\section*{Minimum interdiffusivity under point-defect injection}

Implant damage in a Si/SiGe stack injects self-interstitials (I), which react with vacancies (V). How low can the interdiffusivity $D$ go?

\textbf{Premises.} Temperature, composition, strain and Fermi level are fixed. Stars mark point-defect equilibrium. Interdiffusion runs through I and V alone, each contribution being proportional to the defect's concentration. A fraction $f$ of $D^*$, with $0<f<1$, is interstitial-mediated. With $s=C_I/C_I^*$ and $v=C_V/C_V^*$,
\begin{equation}
\frac{D}{D^*}=f s+(1-f)v .
\label{eq:channels}
\end{equation}
Recombination and pair generation, $\mathrm{I}+\mathrm{V}\rightleftharpoons 0$, are fast enough to hold local equilibrium. The model stack has the assumed values $f=0.3$ and $s=50$.

\subsection*{A wrong attempt}

\textbf{This attempt is wrong.} Injection raises $C_I$ and leaves the vacancies at equilibrium, so
\begin{equation}
v=1 ,
\label{eq:slip}
\end{equation}
\begin{equation}
\frac{D}{D^*}=f s+1-f=1+f(s-1).
\label{eq:wrong}
\end{equation}
This rises with $s$. For $s\ge 1$ its minimum is therefore 1, at $s=1$: interstitial injection never slows interdiffusion. At $s=50$ it gives $D/D^*=15.70$.

\subsection*{The symptom}

\emph{Predict: as $f\to0$, what should injected interstitials do to $D$?}

Equation~\eqref{eq:wrong} answers ``nothing'': $D/D^*\to1$ for every $s$. But the net recombination rate, with rate constant $k$, is
\begin{equation}
R=k\,(C_I C_V-C_I^*C_V^*),
\end{equation}
and the attempt's concentrations make it $k\,C_I^*C_V^*(s-1)$, which is positive for $s>1$. Vacancies are being consumed, so their concentration, and with it $D$, must fall.

\emph{Which line is at fault?} Equation~\eqref{eq:slip}: it fixes $C_V$ where fast recombination fixes the product $C_IC_V$.

\subsection*{The mended derivation}

\emph{Predict $v$ from $R=0$ before reading on.}

Local equilibrium requires $C_IC_V=C_I^*C_V^*$, hence $sv=1$ and $v=1/s$. Equation~\eqref{eq:channels} becomes
\begin{equation}
\frac{D}{D^*}=f s+\frac{1-f}{s}.
\label{eq:right}
\end{equation}
One term rises with $s$ and the other falls. \emph{Where do you expect the minimum?} Complete the square:
\begin{equation}
\frac{D}{D^*}=2\sqrt{f(1-f)}+\left(\sqrt{f s}-\sqrt{\frac{1-f}{s}}\right)^{2}.
\end{equation}
The square vanishes when the two contributions are equal, so
\begin{equation}
\boxed{\left(\frac{D}{D^*}\right)_{\min}=2\sqrt{f(1-f)}\quad\text{at}\quad s_{\min}=\sqrt{\frac{1-f}{f}} .}
\end{equation}
For $f<1/2$, $s_{\min}>1$: the minimum is reached by injecting interstitials. For $f>1/2$, $s_{\min}<1$, which calls for an interstitial deficit and a vacancy excess.

\subsection*{The size of the error}

For $f=0.3$ the minimum is $0.917$, at $s_{\min}=1.53$. The attempt's minimum of 1 is too high by $9.1\,\%$, and it misses the slowing altogether.

Replacing $v=1$ by $v=1/s$ turns the steady rise of Equation~\eqref{eq:wrong} into the dip of Equation~\eqref{eq:right}; both results for $D/D^*$ are plotted against $s$ at fixed $f=0.3$. From their common start at $s=1$, the correct curve falls to its minimum at $s_{\min}$ and then climbs back through $D=D^*$, while the attempt's curve only rises.

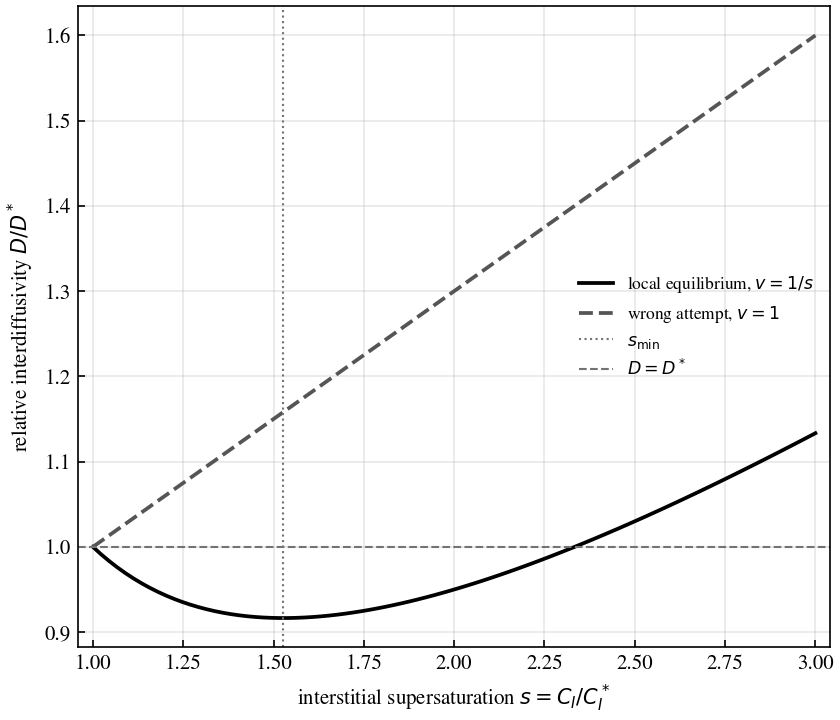

\emph{Is the damaged stack slowed?} Setting $D<D^*$ in Equation~\eqref{eq:right} gives $(s-1)(fs-1+f)<0$, so for $f<1/2$ slowing requires $1<s<(1-f)/f$. Here the upper limit is $2.33$, and $s=50$ lies beyond it. Interdiffusion is enhanced:
\begin{equation}
\frac{D}{D^*}=15.01.
\end{equation}
The attempt exceeds this by
\begin{equation}
(1-f)\left(1-\frac1s\right)=0.686,
\end{equation}
or $4.6\,\%$ of the correct value. Its vacancy contribution alone is too large by the factor $s=50$; the interstitial contribution, the larger one here, is the same in both results and masks that error in the total.